Dear Clara,

Your silica sphere in air forgets its velocity quickly, but not instantly. The six problems below derive the correction this makes to the Smoluchowski equation, and the last one puts in numbers for your trap.

**Conventions.** I follow one horizontal axis $x$. The sphere has mass $m$ and velocity $v$ and moves in a smooth potential $U(x)$. The friction force is $-m\gamma v$ with constant $\gamma$, and the noise is white and thermal at temperature $T$. With $v_{th}=\sqrt{kT/m}$, the joint density $P(x,v,t)$ obeys the Kramers equation

$$\partial_t P=-v\,\partial_xP+\frac{U'}{m}\,\partial_vP+\gamma\,\partial_v\left(v+v_{th}^2\partial_v\right)P .$$

A prime means $d/dx$, and an operator acts on everything to its right.

## Problem 1: from velocities to a ladder

*Expand $P$ in Hermite functions of the velocity and find the equations for the coefficients.*

**Solution.** Let $w(v)$ be the normalised Maxwell density and define

$$\varphi_n(v)=\frac{1}{\sqrt{n!}}\,He_n\!\left(\frac{v}{v_{th}}\right)w(v),\qquad P=\sum_{n\ge0}c_n(x,t)\,\varphi_n(v).$$

Here $He_0=1$, $He_1(z)=z$ and $He_{n+1}=z\,He_n-n\,He_{n-1}$. I assume that the expansion converges and may be differentiated term by term. The recursion, together with $\frac{d}{dz}(He_n e^{-z^2/2})=-He_{n+1}e^{-z^2/2}$, gives

$$v\varphi_n=v_{th}\left(\sqrt{n+1}\,\varphi_{n+1}+\sqrt n\,\varphi_{n-1}\right),\qquad \partial_v\varphi_n=-\frac{\sqrt{n+1}}{v_{th}}\,\varphi_{n+1}.$$

Adding these two with the right weights yields $(v+v_{th}^2\partial_v)\varphi_n=v_{th}\sqrt n\,\varphi_{n-1}$. One more derivative gives $-n\varphi_n$, so the friction and noise terms damp level $n$ at the rate $n\gamma$.

Now collect the coefficient of $\varphi_n$ in the Kramers equation. Streaming brings in $c_{n-1}$ and $c_{n+1}$, while the force brings in $c_{n-1}$ alone:

$$\partial_tc_n=-n\gamma c_n-\sqrt{n+1}\,B\,c_{n+1}-\sqrt n\,\hat B\,c_{n-1},$$

$$B=v_{th}\,\partial_x,\qquad \hat B=v_{th}\,\partial_x+\frac{U'}{m v_{th}} .$$

This is the Brinkman hierarchy. By orthogonality of the Hermite polynomials, $c_0=\int P\,dv=p(x,t)$ is the position density you record, and $v_{th}c_1=\int vP\,dv$ is its current.

## Problem 2: folding the ladder up

*The velocities are Maxwellian at $t=0$, independently of position. Eliminate every level except $c_0$.*

**Solution.** The premise means $c_n(0)=0$ for $n\ge1$. With the Laplace transform $\tilde c_n(s)=\int_0^\infty e^{-st}c_n\,dt$, the levels $n\ge1$ obey

$$(s+n\gamma)\,\tilde c_n+\sqrt{n+1}\,B\,\tilde c_{n+1}+\sqrt n\,\hat B\,\tilde c_{n-1}=0 .$$

Cut the ladder by setting $c_{N+1}=0$. The top level then gives $\tilde c_N=-\sqrt N\,K_N^{-1}\hat B\,\tilde c_{N-1}$ with $K_N=s+N\gamma$. Suppose that $\tilde c_{n+1}=-\sqrt{n+1}\,K_{n+1}^{-1}\hat B\,\tilde c_n$ holds one level up. Inserting it reproduces the same form at level $n$, with

$$K_n=s+n\gamma-(n+1)\,B\,K_{n+1}^{-1}\hat B .$$

The bottom level closes the elimination:

$$s\,\tilde c_0-p(x,0)=B\,K_1^{-1}\hat B\,\tilde c_0,$$

$$K_1=s+\gamma-2B\,\frac{1}{s+2\gamma-3B\,\dfrac{1}{s+3\gamma-\cdots}\,\hat B}\,\hat B .$$

I assume that the inverses exist and that the limit $N\to\infty$ exists. In a basis of functions of $x$, the operators $B$ and $\hat B$ become matrices and this becomes a matrix continued fraction. The order of the factors matters, because $B$ and $\hat B$ need not commute.

A solution proportional to $e^{st}$ obeys the same relation without the initial term: $s\,c_0=BK_1^{-1}\hat B\,c_0$.

## Problem 3: the corrected Smoluchowski equation

*Expand the continued fraction for large $\gamma$, for modes that decay slowly.*

**Solution.** Hold $T/m$, $U/m$ and the spatial shape of $c_0$ at fixed scale while $\gamma$ grows, and consider modes with $s=O(1/\gamma)$. Then $K_2^{-1}=1/(2\gamma)+O(\gamma^{-3})$, and therefore

$$K_1=\gamma+s-\frac{B\hat B}{\gamma}+O(\gamma^{-3}),\qquad K_1^{-1}=\frac1\gamma-\frac{s}{\gamma^2}+\frac{B\hat B}{\gamma^3}+O(\gamma^{-5}).$$

The mode equation becomes

$$s\,c_0=\left[\frac{B\hat B}{\gamma}-\frac{s\,B\hat B}{\gamma^2}+\frac{BB\hat B\hat B}{\gamma^3}\right]c_0+O(\gamma^{-5}).$$

The number $s$ commutes with the operators, so in the middle term it can act on $c_0$ first. There the leading order $s\,c_0=B\hat B\,c_0/\gamma+O(\gamma^{-3})$ suffices:

$$s\,c_0=\frac1\gamma\,B\left[1+\frac{B\hat B-\hat BB}{\gamma^2}\right]\hat B\,c_0+O(\gamma^{-5}).$$

To find the commutator, let it act on a function $g$:

$$(B\hat B-\hat BB)\,g=\frac{(U'g)'-U'g'}{m}=\frac{U''}{m}\,g .$$

Each slow mode obeys this same linear equation, so a sum of slow modes does too, with $s$ replaced by $\partial_t$. Using $v_{th}^2=kT/m$ and dropping $O(\gamma^{-5})$,

$$\boxed{\;\partial_tp=\frac{1}{m\gamma}\,\partial_x\left[1+\frac{U''}{m\gamma^2}\right]\left(U'+kT\,\partial_x\right)p\;}$$

The factor in square brackets multiplies drift and diffusion together. Since $(U'+kT\partial_x)e^{-U/kT}=0$, the Boltzmann density remains stationary. The correction changes the dynamics and leaves your equilibrium histogram alone.

## Problem 4: the harmonic trap without expansion

*For $U=\kappa x^2/2$, evaluate the continued fraction and compare it with the boxed equation.*

**Solution.** Put $\omega^2=\kappa/m$ and $\ell=v_{th}/\omega=\sqrt{kT/\kappa}$, and use the position functions

$$\psi_q(x)=\frac{He_q(x/\ell)\,e^{-x^2/2\ell^2}}{\sqrt{2\pi}\,\ell\,\sqrt{q!}} .$$

The relations of Problem 1, with $x/\ell$ in place of $v/v_{th}$, give

$$B\psi_q=-\omega\sqrt{q+1}\,\psi_{q+1},\qquad \hat B\psi_q=\omega\sqrt q\,\psi_{q-1}.$$

Each $\hat B$ lowers $q$ by one, so the fraction terminates.

*Mode $q=1$.* Since $\hat B\psi_0=0$, we have $K_1\psi_0=(s+\gamma)\psi_0$. The mode equation is $s=-\omega^2/(s+\gamma)$, or $s^2+\gamma s+\omega^2=0$. Its roots are $s=-\lambda_\mp$ with

$$\lambda_\mp=\frac{\gamma\mp\sqrt{\gamma^2-4\omega^2}}{2}.$$

*Mode $q=2$.* One more storey of the fraction contributes:

$$s=-\frac{2\omega^2}{s+\gamma+\dfrac{2\omega^2}{s+2\gamma}}\quad\Longrightarrow\quad(s+\gamma)(s^2+2\gamma s+4\omega^2)=0 .$$

For $\gamma>2\omega$ the slowest root is $-2\lambda_-$, twice the slow root of $q=1$.

*Comparison.* Multiply the boxed equation by $x$ and integrate by parts, with $p$ vanishing at infinity. The mean position then decays at the rate $(\omega^2/\gamma)(1+\omega^2/\gamma^2)$. The full slow rate expands as

$$\lambda_-=\frac{\omega^2}{\gamma}\left(1+\frac{\omega^2}{\gamma^2}+\frac{2\omega^4}{\gamma^4}+\cdots\right).$$

The two agree through order $\gamma^{-3}$. The first missing term is $2\omega^6/\gamma^5$, of the order dropped in Problem 3.

The corrected rate stays close to the full one while $\omega^2/\gamma^2$ is small and falls behind as the ratio grows, but the plain Smoluchowski rate is further off throughout. Plotted are the decay rates of the mean position in units of $\omega^2/\gamma$, which leaves $\omega^2/\gamma^2$ as the only parameter. The axis ends short of $\omega^2/\gamma^2=1/4$, where $\lambda_-$ and $\lambda_+$ meet.

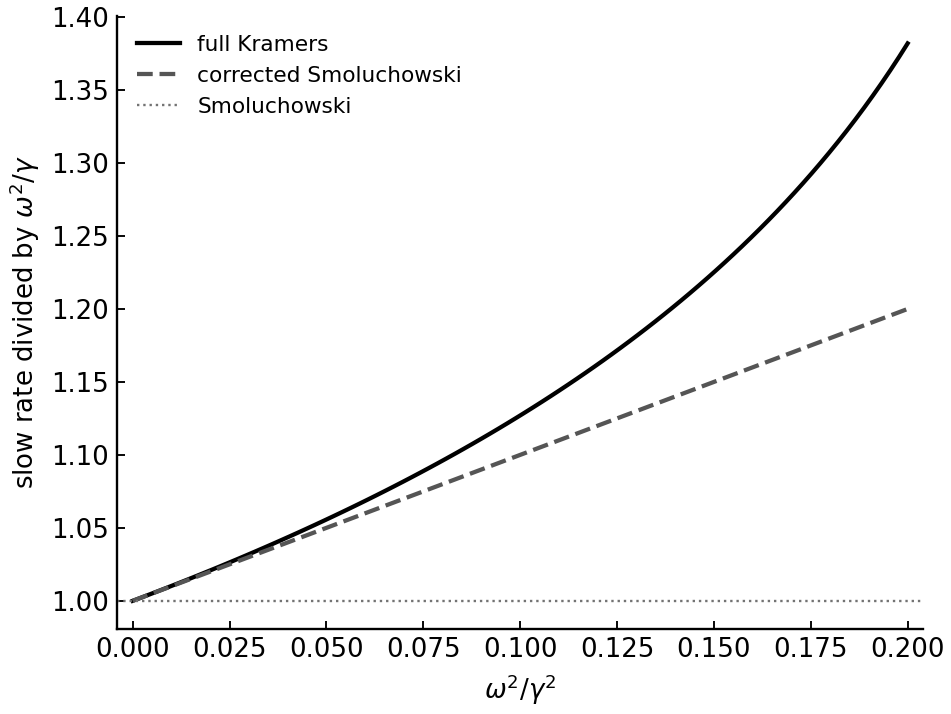

## Problem 5: where the slow decay starts

*The sphere is released at mean position $x_0$ with Maxwellian velocities. Find $\langle x\rangle(t)$ for $\gamma>2\omega$, and the starting value that the slow equation needs.*

**Solution.** By orthogonality, $\psi_1$ is the one function in the set that contributes to $\int x\,p\,dx$. Its part of the Laplace relation in Problem 2 reads

$$s\,\tilde x-x_0=-\frac{\omega^2}{s+\gamma}\,\tilde x,\qquad \tilde x(s)=\frac{x_0\,(s+\gamma)}{(s+\lambda_-)(s+\lambda_+)} .$$

Partial fractions with $\lambda_-+\lambda_+=\gamma$ give

$$\langle x\rangle(t)=x_0\,\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-}.$$

The slow exponential, extended back to $t=0$, starts at

$$x_0\,\frac{\lambda_+}{\lambda_+-\lambda_-}=x_0\left(1+\frac{\omega^2}{\gamma^2}+O(\gamma^{-4})\right),$$

which lies above $x_0$. The sphere first has to acquire its mean drift velocity, and this delay raises the later curve. To describe the late decay, the corrected equation therefore starts from $x_0(1+\omega^2/\gamma^2)$.

## Problem 6: your microsphere in air

*Estimate the relaxation of a trapped silica sphere in air at atmospheric pressure, and the error in a stiffness read from its slow decay.*

**Solution.** I model the sphere with an assumed radius of 1.5 μm and an assumed density of 2000 kg/m³. The air has an assumed viscosity of 1.8 × 10⁻⁵ Pa s, and the trap an assumed stiffness of 5 × 10⁻⁷ N/m. The temperature is 295 K. I take Stokes' law for steady flow without slip, $m\gamma=6\pi\eta R$, and leave out the inertia of the air. The numbers below belong to this model.

The mass is $m=\frac43\pi R^3\rho=$ 2.83 × 10⁻¹⁴ kg and the damping rate is $\gamma=$ 18000 s⁻¹. The thermal width of the trap is $\ell=$ 90.3 nm. The expansion parameter is

$\omega^2/\gamma^2=\kappa/(m\gamma^2)=$ 0.0546.

It lies below $1/4$, so the motion is overdamped and the formulas of Problem 5 apply.

Release the sphere at $x_0=$ 200 nm and look again after 3 ms. The plain Smoluchowski equation starts from $x_0$, the corrected one from $x_0(1+\omega^2/\gamma^2)$.

| Description | Slow rate (s⁻¹) | Mean position (nm) |
|---|---|---|
| Smoluchowski | 982.4 | 10.5 |
| Corrected Smoluchowski | 1036 | 9.42 |
| Full Kramers equation | 1043 | 9.33 |

The plain rate is 5.8 % too low. The corrected rate is 0.65 % too low, and the corrected mean position is also the closer of the two.

Now read the table backwards. Suppose you fit the late decay, obtain $\lambda_-$ and convert it with the Smoluchowski formula $\kappa=m\gamma\lambda_-$. In this model you would report 5.31 × 10⁻⁷ N/m, which is 6.1 % too stiff. The quadratic equation of Problem 4 supplies the repair:

$$\kappa=m\gamma\lambda_-\left(1-\frac{\lambda_-}{\gamma}\right).$$

With your fitted $\lambda_-$ and known $m$ and $\gamma$, this returns the stiffness of the harmonic model without any expansion in $1/\gamma$.